Take a Dirac cone of velocity $v$ and mass $m$, cut off sharply at momentum $\Lambda$, with its lower bands filled and no interactions. Let $I_d$ be its quantum metric (how fast the filled states turn with momentum) integrated in $d$ dimensions. With $x=|m|/(v\Lambda)$, expanding the exact integrals for small $x$ gives

$$I_1=\frac{v}{16|m|}\Big(1-\frac{4x^3}{3\pi}+\dots\Big)$$

$$I_2=\frac{1}{8\pi}\Big(\ln\frac1x+\frac12+\frac{x^4}{4}+\dots\Big)$$

$$I_3=\frac{\Lambda}{2\pi^2}-\frac{3|m|}{16\pi v}\Big(1-\frac{4x}{3\pi}+\dots\Big)$$

The simple formulas drop the last term shown. Solving them for the mass then returns the true mass times, to leading order,

$$1+\frac{4x^3}{3\pi},\qquad 1-\frac{x^4}{4},\qquad 1-\frac{4x}{3\pi}.$$

One and three dimensions share a coefficient, with opposite signs and different powers. A 5 % error is therefore due at $x=0.05\cdot 3\pi/4\approx0.12$ in three dimensions, and at the cube root of that, $0.49$, in one.

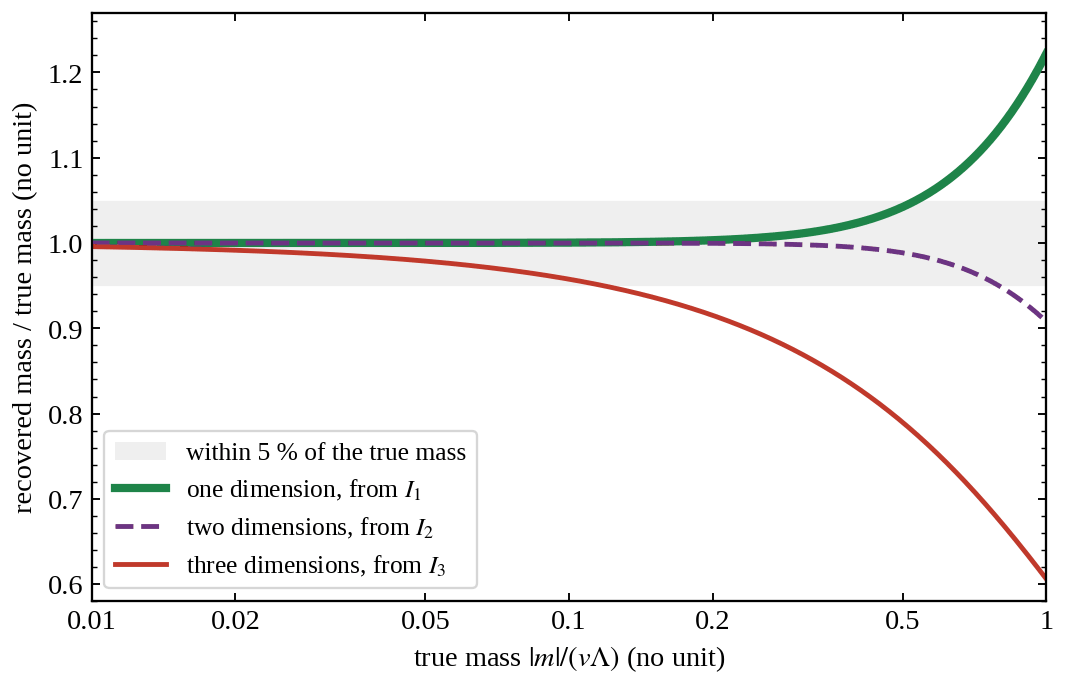

The red curve leaves the grey band where predicted; the green one leaves slightly late, as higher orders set in. For two dimensions the estimate is $0.2^{1/4}\approx0.67$. Follow the dashed curve to its own exit: the estimate is on the safe side.

So for the sharply cut cone, all three formulas serve at 5 % below $x\approx0.1$. On a lattice, only the one-dimensional formula still becomes exact as $m\to0$. In two dimensions the constant beside the logarithm changes, which rescales every recovered mass. In three, $\Lambda/(2\pi^2)$ changes and a term linear in $m$ joins the one in $|m|$; a smaller mass cures neither.